# Radial doping dip from neutron self-shielding in a silicon ingot

**Conventions.** The ingot is a homogeneous cylinder of radius $R$, long enough that nothing depends on the axial coordinate. $\phi(r)$ is the scalar thermal flux, $\Sigma_a$ the macroscopic absorption cross section and $\Sigma_s$ the scattering cross section. $I_n$ is the modified Bessel function of the first kind. A subscript $s$ marks a value at the surface $r=R$, and a bar marks an average over the cross-sectional area. I use two different measures of non-uniformity:

$$E=\frac{N(R)}{N(0)}-1\quad\text{(edge excess)},\qquad \delta=1-\frac{N(0)}{N(R)}\quad\text{(centre dip)}.$$

$N(r)$ is the phosphorus concentration added by transmutation.

## 1. From flux to phosphorus

**Problem.** Thermal neutrons drive $^{30}\mathrm{Si}(n,\gamma)^{31}\mathrm{Si}$, and $^{31}\mathrm{Si}$ beta-decays to $^{31}\mathrm{P}$. Find $N(r)$ after irradiation for a time $t$ at constant flux, once all $^{31}\mathrm{Si}$ has decayed.

**Solution.** I take the capture cross section $\sigma_\gamma$ as an average over a thermal spectrum that has the same shape at every $r$, and I leave out neutron capture by $^{31}\mathrm{Si}$ and $^{31}\mathrm{P}$. With initial $^{30}\mathrm{Si}$ density $n_{30}$, the remaining density obeys

$$\frac{dn}{dt}=-\sigma_\gamma\phi(r)\,n,\qquad n(t)=n_{30}\,e^{-\sigma_\gamma F(r)},\qquad F(r)=\phi(r)\,t .$$

Each lost $^{30}\mathrm{Si}$ nucleus ends as one phosphorus atom, so

$$N(r)=n_{30}\left[1-e^{-\sigma_\gamma F(r)}\right].$$

For $z=\sigma_\gamma F>0$ the bracket lies between $z-z^2/2$ and $z$. Replacing it by $z$ therefore overstates the bracket by less than $z^2/2$. To first order in $z$,

$$N(r)=n_{30}\,\sigma_\gamma F(r),$$

and the doping profile has the shape of the flux profile. The half-life of $^{31}\mathrm{Si}$ has dropped out because I count the phosphorus after the decay is complete.

## 2. The diffusion length

**Problem.** Derive the one-group diffusion equation inside the ingot from the neutron balance, and identify its length scale.

**Solution.** My premises are a steady state, no neutron source in the ingot, a single energy group, and an angular flux that is at most linear in the direction $\boldsymbol\Omega$:

$$\psi(\mathbf r,\boldsymbol\Omega)=\frac{1}{4\pi}\left[\phi+3\,\mathbf J\cdot\boldsymbol\Omega\right].$$

Here $\mathbf J$ is the net current. With mean scattering cosine $\bar\mu$, the transport equation reads

$$\boldsymbol\Omega\cdot\nabla\psi+(\Sigma_a+\Sigma_s)\psi=\frac{\Sigma_s}{4\pi}\left[\phi+3\bar\mu\,\mathbf J\cdot\boldsymbol\Omega\right].$$

Integrating over all directions gives the balance of neutrons:

$$\nabla\cdot\mathbf J+\Sigma_a\phi=0 .$$

Next I multiply by $\boldsymbol\Omega$ and integrate. The average of $\Omega_i\Omega_j$ over the sphere is $\delta_{ij}/3$, and odd products average to zero, so

$$\tfrac13\nabla\phi+\Sigma_{tr}\mathbf J=0,\qquad \Sigma_{tr}=\Sigma_a+(1-\bar\mu)\Sigma_s .$$

This is Fick's law, $\mathbf J=-D\nabla\phi$ with $D=1/(3\Sigma_{tr})$. Inserting it into the balance yields

$$\nabla^2\phi=\frac{\phi}{L_d^2},\qquad L_d=\sqrt{\frac{D}{\Sigma_a}}=\frac{1}{\sqrt{3\,\Sigma_a\Sigma_{tr}}} .$$

Both absorption and scattering shorten $L_d$.

## 3. Flux in the cylinder

**Problem.** The ingot sits in an isotropic thermal field whose undisturbed scalar flux is $\phi_\infty$. The field supplies the same angular flux $\phi_\infty/(4\pi)$ in every inward direction at the surface. Find $\phi(r)$.

**Solution.** The field and the ingot share the axial symmetry, so the equation is

$$\frac1r\frac{d}{dr}\left(r\frac{d\phi}{dr}\right)=\frac{\phi}{L_d^2}.$$

Its two independent solutions are $I_0(r/L_d)$ and $K_0(r/L_d)$. The second diverges logarithmically on the axis, and I discard it. Hence

$$\boxed{\frac{\phi(r)}{\phi_s}=\frac{I_0(r/L_d)}{I_0(R/L_d)}}$$

The incident field fixes the amplitude $\phi_s$. The inward partial current of the linear angular flux, with $J_{in}=D\phi'(R)$ the net inward current, is

$$2\pi\int_0^1\mu\,\frac{\phi_s+3J_{in}\mu}{4\pi}\,d\mu=\frac{\phi_s}{4}+\frac{J_{in}}{2}.$$

The isotropic field delivers $\phi_\infty/4$. I equate the two currents and use $I_0'=I_1$:

$$\phi_\infty=\phi_s\left[1+\frac{2D}{L_d}\frac{I_1(X)}{I_0(X)}\right],\qquad X=\frac{R}{L_d}.$$

The surface flux is thus lower than the undisturbed flux. This lowering multiplies the whole profile by one factor, so it changes the irradiation time but neither $E$ nor $\delta$.

## 4. Edge excess and centre dip

**Problem.** Find $E$ and $\delta$ for $R\ll L_d$, and bound the error of the leading term of $E$.

**Solution.** From problems 1 and 3,

$$E=I_0(X)-1,\qquad \delta=1-\frac{1}{I_0(X)} .$$

With $y=X^2/4$, the series of $I_0$ gives

$$E=\sum_{k=1}^{\infty}\frac{y^k}{(k!)^2}=y+\frac{y^2}{4}+\dots,\qquad \delta=y-\frac{3y^2}{4}+\dots$$

The leading term is common to both:

$$\boxed{E\approx\frac{R^2}{4L_d^2}=\frac34\,(\Sigma_aR)(\Sigma_{tr}R)}$$

For the error I write

$$\frac{E-y}{y}=\frac{y}{4}+\frac{y^2}{36}+\dots$$

Each term is at most $y/9$ times the one before it. Comparison with a geometric series gives, for $0<y<9$,

$$0<\frac{E-y}{y}<\frac{y/4}{1-y/9}.$$

The leading term therefore understates the edge excess. At fixed cross sections it grows as the square of the diameter.

## 5. Setting the dose by the mean

**Problem.** The specification names the area-averaged concentration $\bar N$. Find the centre and edge concentrations, and the fluence $F_\infty=\phi_\infty t$ that the undisturbed field must deliver.

**Solution.** The identity $\frac{d}{du}[uI_1(u)]=uI_0(u)$ gives

$$\frac{\bar N}{N(0)}=\frac{2}{R^2}\int_0^R I_0\!\left(\frac{r}{L_d}\right)r\,dr=\frac{2I_1(X)}{X}=1+\frac{X^2}{8}+\dots$$

Therefore

$$N(r)=\bar N\,\frac{X}{2I_1(X)}\,I_0\!\left(\frac{r}{L_d}\right).$$

To leading order the centre lies $R^2/(8L_d^2)$ below the mean and the edge lies the same fraction above it.

The mean fluence inside the ingot follows from problem 1: $\bar F=\bar N/(n_{30}\sigma_\gamma)$. To relate it to the field outside, I integrate the neutron balance over the cross section. The net inflow through the surface is absorbed inside:

$$2\pi R\,D\phi'(R)=\pi R^2\,\Sigma_a\bar\phi\quad\Rightarrow\quad 2D\phi'(R)=\Sigma_aR\,\bar\phi .$$

The surface condition of problem 3, multiplied by $t$, becomes

$$F_\infty=F_s+\Sigma_aR\,\bar F,\qquad F_s=\bar F\,\frac{X\,I_0(X)}{2I_1(X)} .$$

## 6. The same ingot without scattering

**Problem.** The linear angular flux of problem 2 is a premise. To have a comparison that does not use it, set $\Sigma_s=0$, keep $\Sigma_a$ and the isotropic incident field, and find the edge excess.

**Solution.** Without scattering each neutron flies straight and survives a path $\ell$ with probability $e^{-\Sigma_a\ell}$. The flux at a point is $\phi_\infty$ times the average of this factor over all directions. I use the elevation $\beta$ above the cross-sectional plane and the azimuth $\alpha$ within that plane. A path with projected length $p$ has $\ell=p/\cos\beta$, and the solid angle element is $\cos\beta\,d\beta\,d\alpha$.

On the axis $p=R$ for every azimuth. With $a=\Sigma_aR$,

$$\frac{\phi(0)}{\phi_\infty}=\int_0^{\pi/2}\cos\beta\;e^{-a/\cos\beta}\,d\beta .$$

At the surface, half of all directions bring neutrons straight from outside. For the other half $p=2R\cos\alpha$, with $\alpha$ measured from the inward normal:

$$\frac{\phi(R)}{\phi_\infty}=\frac12+\frac1\pi\int_0^{\pi/2}\!\!d\alpha\int_0^{\pi/2}\!\!d\beta\,\cos\beta\;e^{-2a\cos\alpha/\cos\beta}.$$

For small $a$ I need the direction-averaged path lengths. They are

$$\langle\ell\rangle_{axis}=\int_0^{\pi/2}R\,d\beta=\frac{\pi R}{2},\qquad \langle\ell\rangle_{edge}=\frac1\pi\int_0^{\pi/2}\!\!d\alpha\int_0^{\pi/2}\!\!2R\cos\alpha\,d\beta=R .$$

The leading edge excess is the difference times $\Sigma_a$:

$$E_0\approx\left(\frac{\pi}{2}-1\right)\Sigma_aR .$$

This grows linearly with the radius, whereas the diffusion result grows quadratically. In the diffusion formula the additional factor $\Sigma_{tr}R$ counts the transport mean free paths in a radius.

## 7. A natural silicon ingot of 200 mm diameter

**Problem.** A natural silicon ingot of 200 mm diameter is to receive an area-averaged phosphorus concentration of 10¹⁴ cm$^{-3}$ in an isotropic thermal field. I represent it by a model ingot with these assumed parameters:

- absorption cross section $\Sigma_a=$ 0.008 cm$^{-1}$
- transport cross section $\Sigma_{tr}=$ 0.1 cm$^{-1}$
- $^{30}\mathrm{Si}$ density $n_{30}=$ 1.5 × 10²¹ cm$^{-3}$
- capture cross section $\sigma_\gamma=$ 10⁻²⁵ cm$^2$

Find the doping profile and the fluence.

**Solution.** The diffusion length of the model is

$$L_d=\frac{1}{\sqrt{3\Sigma_a\Sigma_{tr}}},$$

which evaluates to 204 mm. With $R=$ 100 mm this gives $X=$ 0.490.

**Edge against centre.** The leading term $R^2/(4L_d^2)$ is 6 %. The full expression $I_0(X)-1$ gives an edge excess of

**$E=$ 6.09 %.**

Referred to the edge instead, the centre dip is $\delta=$ 5.74 %. The leading term falls short of the full $E$ by 1.49 % of its value.

**Profile.** Problem 5 fixes the scale through the mean:

| $r/R$ | $N$ (cm$^{-3}$) | deviation from mean (%) |
|---|---|---|
| 0 | 9.706 × 10¹³ | -2.94 |
| 1/4 | 9.742 × 10¹³ | -2.58 |
| 1/2 | 9.852 × 10¹³ | -1.48 |
| 3/4 | 1.004 × 10¹⁴ | 0.36 |
| 1 | 1.030 × 10¹⁴ | 2.97 |

**Fluence.** The mean fluence inside the ingot is $\bar F=$ 6.67 × 10¹⁷ cm$^{-2}$, and the surface fluence is $F_s=$ 6.86 × 10¹⁷ cm$^{-2}$. The undisturbed field must deliver $F_\infty=$ 7.40 × 10¹⁷ cm$^{-2}$. At the surface $\sigma_\gamma F_s=$ 6.86 × 10⁻⁸, and half of this bounds the relative error, to leading order, of taking the doping as linear in fluence.

**The diffusion premise.** The radius measures 1 transport mean free path, so $R$ is not large against $1/\Sigma_{tr}$. The linear angular flux is therefore imposed on this ingot and does not follow from its size. With scattering removed and $\Sigma_a$ unchanged, the integrals of problem 6 give an edge excess of 4.97 %, below the diffusion value of 6.09 %.

The two edge excesses cross at a diameter somewhat below that of this ingot when they are plotted against $2R$, with $\Sigma_a=$ 0.008 cm$^{-1}$ in both models and $\Sigma_{tr}=$ 0.1 cm$^{-1}$ in the diffusion model. In thinner ingots the diffusion value is the smaller one, and in thicker ingots its nearly quadratic growth carries it above the result without scattering.

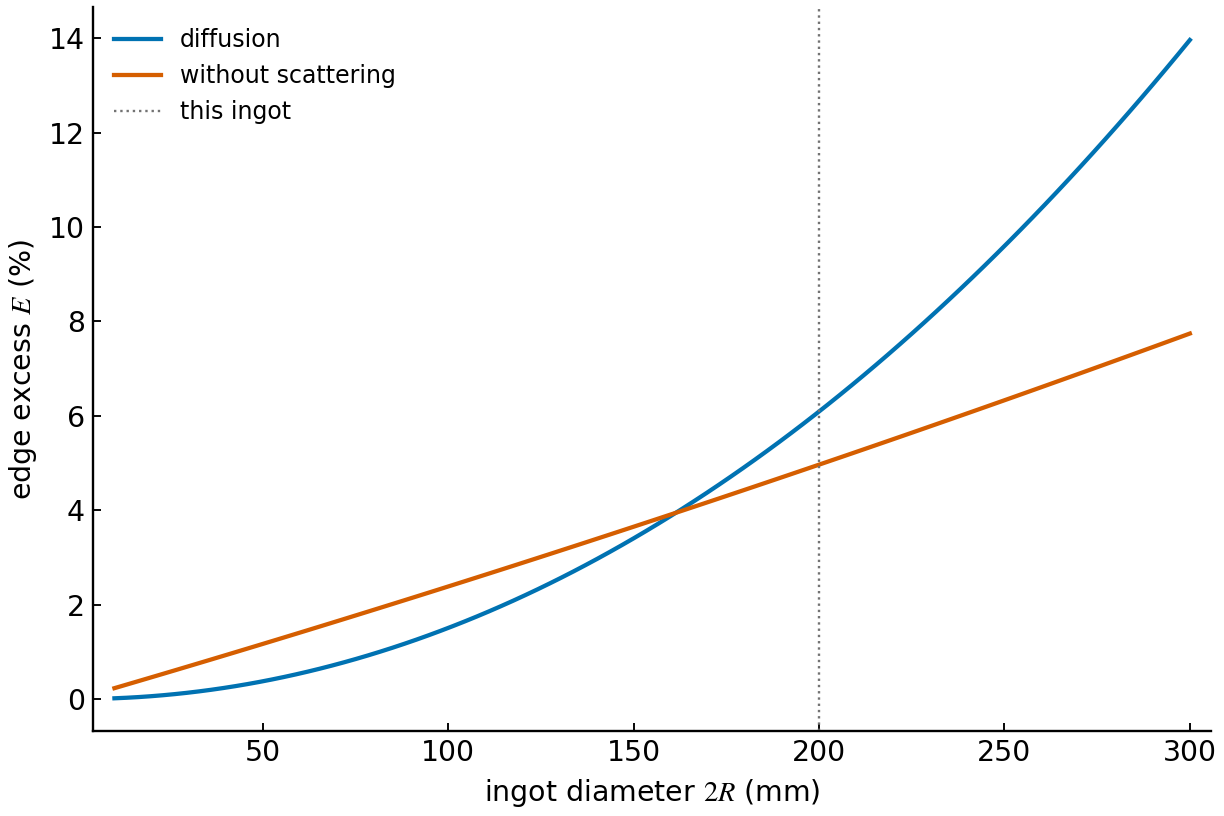

Within one-group diffusion, the model ingot thus carries 6.09 % more transmutation phosphorus at its edge than on its axis.